\noindent\textbf{Student.} The transmission zeros of a cross-coupled quadruplet are supposed to lie at $W^2=M_{23}^2-M_{12}M_{23}M_{34}/M_{14}$. That treats every $M_{ik}$ as a constant. But the reactance of a mutual inductance is proportional to frequency, so how can a circuit obey the formula?

\medskip\noindent\textbf{Lecturer.} Constant coupling is an assumption, and a circuit will show where it enters. Take four lossless series loops, each with inductance $L$ and capacitance $C$, so that all resonate at $\omega_0=2\pi f_0=1/\sqrt{LC}$. Loop 1 contains the source resistance and loop 4 the load resistance, both equal to $R_0$. The pairs 12, 23, 34 and 14 are coupled, and the other pairs are not. All element values are independent of frequency, and the time dependence is $e^{j\omega t}$. With a fractional bandwidth $\varepsilon$, define
\begin{equation}
x=\frac{\omega}{\omega_0},\qquad W=\frac{1}{\varepsilon}\left(x-\frac1x\right),\qquad r=\frac{R_0}{\varepsilon\omega_0L}.
\label{eq:map}
\end{equation}
The prototype frequencies $W=\pm1$ are then $\varepsilon f_0$ apart.

A magnetic coupling is a mutual impedance $j\omega L_{ik}$. An electric coupling is a mutual impedance $E_{ik}/(j\omega)$, where $E_{ik}$ is an inverse capacitance. Both coefficients may have either sign. Dividing the loop impedance matrix by $j\varepsilon\omega_0L$ gives
\begin{equation}
A=\begin{pmatrix}
W-jr&m_{12}&0&m_{14}\\
m_{12}&W&m_{23}&0\\
0&m_{23}&W&m_{34}\\
m_{14}&0&m_{34}&W-jr
\end{pmatrix},\qquad m_{ik}=M_{ik}\,x^{p_{ik}}.
\label{eq:A}
\end{equation}
A magnetic coupling has $p_{ik}=1$ and $M_{ik}=L_{ik}/(\varepsilon L)$. An electric one has $p_{ik}=-1$ and $M_{ik}=-CE_{ik}/\varepsilon$.

A source voltage $v_s$ drives a load current $i_4$, and the transmission is $S_{21}=2R_0i_4/v_s=-2jr\,(A^{-1})_{41}$. By Cramer's rule $(A^{-1})_{41}=-N/D$, where $D=\det A$ and $N$ is the minor left by deleting row 1 and column 4:
\begin{equation}
S_{21}=\frac{2jrN}{D},\qquad N=m_{14}\left(W^2-m_{23}^2\right)+m_{12}m_{23}m_{34}.
\label{eq:S}
\end{equation}
The transmission zeros are the roots of $N$ at which $D$ does not vanish.

\medskip\noindent\textbf{Student.} Your couplings still depend on frequency. Where do they stop doing so?

\medskip\noindent\textbf{Lecturer.} In the next step. Replace each $m_{ik}$ by its band-centre value $M_{ik}$, which amounts to setting every $p_{ik}=0$. Call these couplings frozen. Then $N$ is a quadratic in $W$ with roots $\pm W_z$, where
\begin{equation}
W_z^2=M_{23}^2-\frac{M_{12}M_{23}M_{34}}{M_{14}}=M_{23}^2(1-\rho),\qquad
\rho=\frac{M_{12}M_{34}}{M_{23}M_{14}}.
\label{eq:zeros}
\end{equation}
The ratio $\rho$ has the sign of the product of the four couplings. A negative product gives a pair at real frequencies with $|W_z|>|M_{23}|$. For $0<\rho<1$ the pair is still real, with $|W_z|<|M_{23}|$. For $\rho>1$ it is imaginary, $W=\pm j\sigma$ with $\sigma=|M_{23}|\sqrt{\rho-1}$, and this is the delay-equalising pair.

\medskip\noindent\textbf{Student.} A zero is a cancellation between the two terms of $N$. If they drift differently with frequency, they cancel somewhere else. I distrust freezing them.

\medskip\noindent\textbf{Lecturer.} Then keep the powers of $x$. Dividing $N=0$ by $m_{14}$ gives
\begin{equation}
W^2=M_{23}^2\left(x^{2p_{23}}-\rho\,x^{q}\right),\qquad q=p_{12}+p_{23}+p_{34}-p_{14}.
\label{eq:cond}
\end{equation}
Inverting \eqref{eq:map} on the branch through $x=1$,
\begin{equation}
x=\frac{\varepsilon W}{2}+\sqrt{1+\frac{\varepsilon^2W^2}{4}}=1+\frac{\varepsilon W}{2}+O(\varepsilon^2).
\label{eq:x}
\end{equation}
Each power $x^n$ becomes $1+n\varepsilon W/2$ to first order, and \eqref{eq:cond} becomes $W^2=W_z^2+2\delta W+O(\varepsilon^2)$. For fixed $M_{ik}$ and $W_z\neq0$, the roots and the coefficient $\delta$ are
\begin{equation}
W=\pm W_z+\delta+O(\varepsilon^2),\qquad
\delta=\frac{\varepsilon}{4}M_{23}^2\left(2p_{23}-q\rho\right).
\label{eq:shift}
\end{equation}
This is the first correction. Both zeros move by the same real amount, so the pair loses its symmetry about $W=0$. By \eqref{eq:x}, the leading displacement in frequency is $\delta f=\varepsilon f_0\delta/2$.

If all four couplings are of one kind, with a common exponent $p$, then $q=2p$ and $\delta=p\,\varepsilon W_z^2/2$. For the imaginary pair this is $-p\,\varepsilon\sigma^2/2$: magnetic couplings move the pair down in frequency and electric couplings move it up. A weaker cross coupling raises $\rho$ and $\sigma$ and so enlarges the shift.

\medskip\noindent\textbf{Student.} If all four are magnetic, I can divide the matrix by $x$ and the couplings are constant again. Isn't your correction just a poor choice of frequency variable?

\medskip\noindent\textbf{Lecturer.} Your division does solve the zero condition, and it gives us a check. The frozen formula now holds for the variable $W/x=(1-x^{-2})/\varepsilon$. Setting that equal to $\pm j\sigma$ gives $x=(1\mp j\varepsilon\sigma)^{-1/2}$. For $\varepsilon\sigma<1$ the binomial series yields
\begin{equation}
W=\frac{\pm j\sigma}{\sqrt{1\mp j\varepsilon\sigma}}
=\pm j\sigma-\frac{\varepsilon\sigma^2}{2}\mp\frac38\,j\varepsilon^2\sigma^3+O(\varepsilon^3).
\label{eq:closed}
\end{equation}
The first-order term agrees with \eqref{eq:shift}, and the imaginary parts change at second order. But your variable is a different function of $\omega$, so the zeros have moved in physical frequency. The division also turns $r$ into $r/x$. The minor $N$ does not contain $r$, but $D$ and the prefactor $2jr$ in \eqref{eq:S} do, and the frequency dependence survives there.

\medskip\noindent\textbf{Student.} In a delay-equalised filter I care about the delay. Sliding the zeros sideways should slide the delay curve sideways, and a flat curve stays flat when it slides.

\medskip\noindent\textbf{Lecturer.} That argument needs the delay to come from the zeros, and it does not. Take a symmetric filter with $M_{12}=M_{34}=a$, $M_{23}=b$ and $M_{14}=c$, all positive and all of one kind. Write $y=x^p$ and $g=a^2-bc$. The condition $\rho>1$ is $g>0$, and then $\sigma^2=bg/c$ and
\begin{equation}
N=cy\left(W^2+y^2\sigma^2\right).
\label{eq:N}
\end{equation}
This is positive at every positive real frequency, so it adds no varying phase to $S_{21}$. The group delay $\tau=-d(\arg S_{21})/d\omega$ is therefore $d\theta/d\omega$, with $\theta=\arg D$.

Combinations of loop currents that are even and odd under reversal of the filter split $A$ into two $2\times2$ blocks, with determinants $(W-jr\pm yc)(W\pm yb)-y^2a^2$. Their product is $D=U+jV$, where
\begin{equation}
\begin{aligned}
U&=W^4-\left[r^2+y^2(2a^2+b^2+c^2)\right]W^2+y^2\left(y^2g^2+r^2b^2\right),\\
V&=2rW\left[y^2(a^2+b^2)-W^2\right].
\end{aligned}
\label{eq:UV}
\end{equation}
Regard $\theta$ as a function of $W$ and $y$, continuous in $W$ and zero at $W=0$. It is odd in $W$, and either partial derivative is $\partial\theta=(U\,\partial V-V\,\partial U)/(U^2+V^2)$. The chain rule gives the full delay of the circuit:
\begin{equation}
\tau=\frac{1}{\omega_0}\left[\frac{1+x^{-2}}{\varepsilon}\,\frac{\partial\theta}{\partial W}+p\,x^{p-1}\frac{\partial\theta}{\partial y}\right].
\label{eq:tau}
\end{equation}

\medskip\noindent\textbf{Student.} If the zeros add no phase, why call them delay-equalising?

\medskip\noindent\textbf{Lecturer.} Because the coupling $c$ that places them also enters $D$. Let $\theta_0(W)=\theta(W,1)$ be the frozen phase, and let a prime denote $d/dW$. Expanding $\arctan(V/U)$ about $W=0$ gives $\theta_0'=t_0\left[1+\kappa W^2+O(W^4)\right]$, with
\begin{equation}
t_0=\frac{2r(a^2+b^2)}{g^2+r^2b^2},\qquad
\kappa=\frac{3(r^2+2a^2+b^2+c^2)}{g^2+r^2b^2}-\frac{3}{a^2+b^2}-t_0^2.
\label{eq:kappa}
\end{equation}
The delay at band centre is $\tau_0=2t_0/(\varepsilon\omega_0)$. Equalising it there means choosing $c$ to make the curvature $\kappa$ small. Since $\theta_0'$ is even in $W$, a small $\kappa$ is a condition on the even part of the delay, whereas the leading correction is odd.

\medskip\noindent\textbf{Student.} Show me that it is odd.

\medskip\noindent\textbf{Lecturer.} Define $h(W)=\partial\theta/\partial y$ at $y=1$, which is odd because $\theta$ is. To first order, $y=1+p\,\varepsilon W/2$, so $\partial\theta/\partial W=\theta_0'+p\,\varepsilon Wh'/2$. Also $1+x^{-2}=2-\varepsilon W$ to that order. Inserting these in \eqref{eq:tau},
\begin{equation}
\tau=\frac{2\theta_0'}{\varepsilon\omega_0}+\frac{1}{\omega_0}\left[p\,(Wh)'-W\theta_0'\right]+O\!\left(\frac{\varepsilon}{\omega_0}\right).
\label{eq:first}
\end{equation}
Both terms in the bracket are odd. The term $-W\theta_0'$ comes from the curvature of the mapping \eqref{eq:map} and is present with frozen couplings too. The term $p\,(Wh)'$ is what freezing leaves out.

Near band centre, \eqref{eq:UV} gives
\begin{equation}
\theta=\frac{2r(a^2+b^2)}{y^2g^2+r^2b^2}\,W+O(W^3),
\end{equation}
so $h=-2\eta t_0W+O(W^3)$ with $\eta=g^2/(g^2+r^2b^2)$. The bracket in \eqref{eq:first} begins with $-(1+4p\eta)t_0W$. Using $dW/df=2/(\varepsilon f_0)$ at the centre, we obtain
\begin{equation}
\left.\frac{d\tau}{df}\right|_{f_0}=-(1+4p\eta)\,\frac{\tau_0}{f_0}.
\label{eq:slope}
\end{equation}
From \eqref{eq:S}, \eqref{eq:N} and \eqref{eq:UV}, the transmission at the centre is $|S_{21}|=2rbg/(g^2+r^2b^2)$. It equals 1 when $r=g/b$, and then $\eta=1/2$. For a filter matched in this way, magnetic couplings triple the frozen slope and electric couplings reverse its sign. So the curve tilts, which a sideways slide of a flat curve could not do.

\medskip\noindent\textbf{Student.} Three times a small slope may still be small. What does it come to in a superconducting filter?

\medskip\noindent\textbf{Lecturer.} Model that filter by our lossless circuit at $f_0=4$~GHz. Assume $\varepsilon=0.01$, a bandwidth of $40$~MHz, and assume $a=0.9$, $b=0.6$ and $c=0.2$. The numbers that follow belong to this model. Matching at the centre requires $r=1.15$. The ratio is $\rho=6.75$, so the pair is imaginary, with $\sigma=1.44$, and the centre delay is $\tau_0=22.5$~ns. The curvature is $\kappa=-0.020$. With $c=0$, the same $a$ and $b$, and $r$ matched anew, it would be $0.334$, so the cross coupling reduces its magnitude more than tenfold.

With magnetic couplings, \eqref{eq:shift} gives $\delta=-0.01035$, whose magnitude is $0.72$\% of $\sigma$. The real part of the closed form \eqref{eq:closed} is $-0.01035$. In frequency the pair moves by $-207$~kHz, while its imaginary parts stay at $\pm28.8$~MHz to leading order. If the cross coupling is electric and the main couplings are magnetic, with the same $M_{ik}$, then $q=4$ and the shift is $-450$~kHz, more than twice as large. A coupling matrix at band centre therefore does not determine the correction; you must also know the kind of each coupling.

For the delay across the central half of the band, take $w=1/2$ and define the asymmetry $T=\tau(W=w)-\tau(W=-w)$. The even term of \eqref{eq:first} drops out, leaving at leading order
\begin{equation}
T=\frac{2}{\omega_0}\left[p\,(Wh)'-W\theta_0'\right]_{W=w}.
\label{eq:T}
\end{equation}
The table compares this with the value from the full delay \eqref{eq:tau}.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Couplings & $\delta f$ & Slope at $f_0$ & $T$ from \eqref{eq:T} & $T$ from \eqref{eq:tau}\\
 & (kHz) & (ps/MHz) & (ps) & (ps)\\
\hline
Frozen, $p=0$ & $0$ & $-5.62$ & $-109.9$ & $-109.9$\\
Magnetic, $p=1$ & $-207$ & $-16.9$ & $-311.3$ & $-311.3$\\
Electric, $p=-1$ & $207$ & $5.62$ & $91.5$ & $91.5$\\
\hline
\end{tabular}
\end{center}

In the magnetic case, freezing the couplings misses $201$~ps of asymmetry, which is $0.90$\% of the centre delay. Compare it also with the even variation that the equalisation leaves. With frozen couplings, the mean of the delays at $W=\pm w$ lies $509$~ps below $\tau_0$. The missed asymmetry is $40$\% of that.

Compare the frozen delay with the magnetic and electric delays in the figure, which plots $\tau-\tau_0$ from \eqref{eq:tau} for the same matched filter, with $a=0.9$, $b=0.6$, $c=0.2$, $\varepsilon=0.01$ and $f_0=4$~GHz. The three curves cross at band centre and share the same even sag to leading order, but magnetic couplings triple the frozen tilt there and electric couplings reverse it. The asymmetry $T$ is the change in height of each curve from the marked line at $W=-w$ to the one at $W=w$.

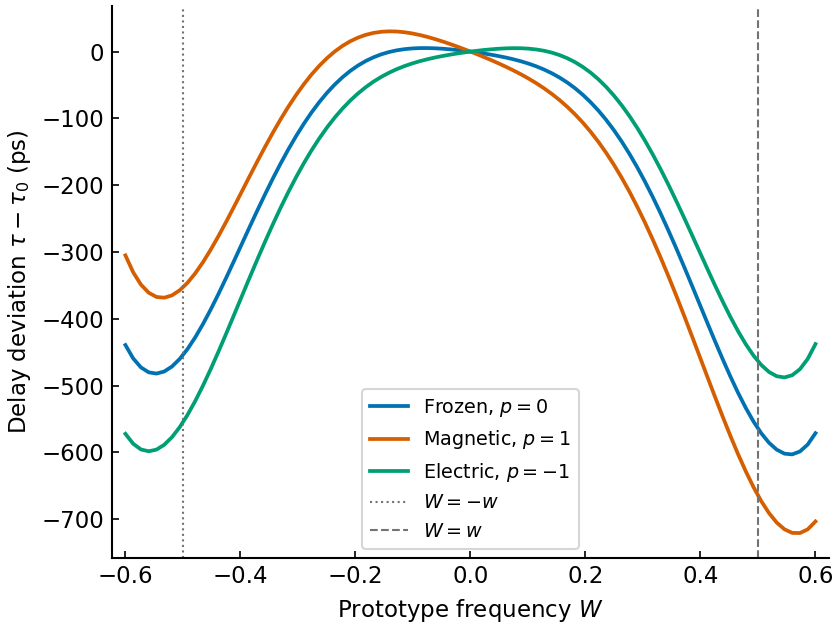

\medskip\noindent\textbf{Student.} Then I will make the filter narrower. The assumption is a narrow-band one, so its error should disappear.

\medskip\noindent\textbf{Lecturer.} For the zeros it does: at fixed $M_{ik}$, the shift $\delta$ falls as $\varepsilon$ and $\delta f$ as $\varepsilon^2$. The relative asymmetry $T/\tau_0$ also falls as $\varepsilon$. But $\tau_0$ grows as $1/\varepsilon$, and \eqref{eq:T} contains no $\varepsilon$ at all. Make the magnetic filter ten times narrower, keeping $a$, $b$, $c$ and $r$, and the full delay \eqref{eq:tau} gives $T=-311.3$~ps, against $-311.3$~ps before. For the symmetric quadruplet of lossless series loops considered here, with $R_0$ in series in the end loops and couplings of one kind, the asymmetry missed by freezing tends to $2p\,(Wh)'/\omega_0$ at $W=w$ as the band narrows. For this circuit, that limit is set by the prototype, the kind of coupling and the centre frequency.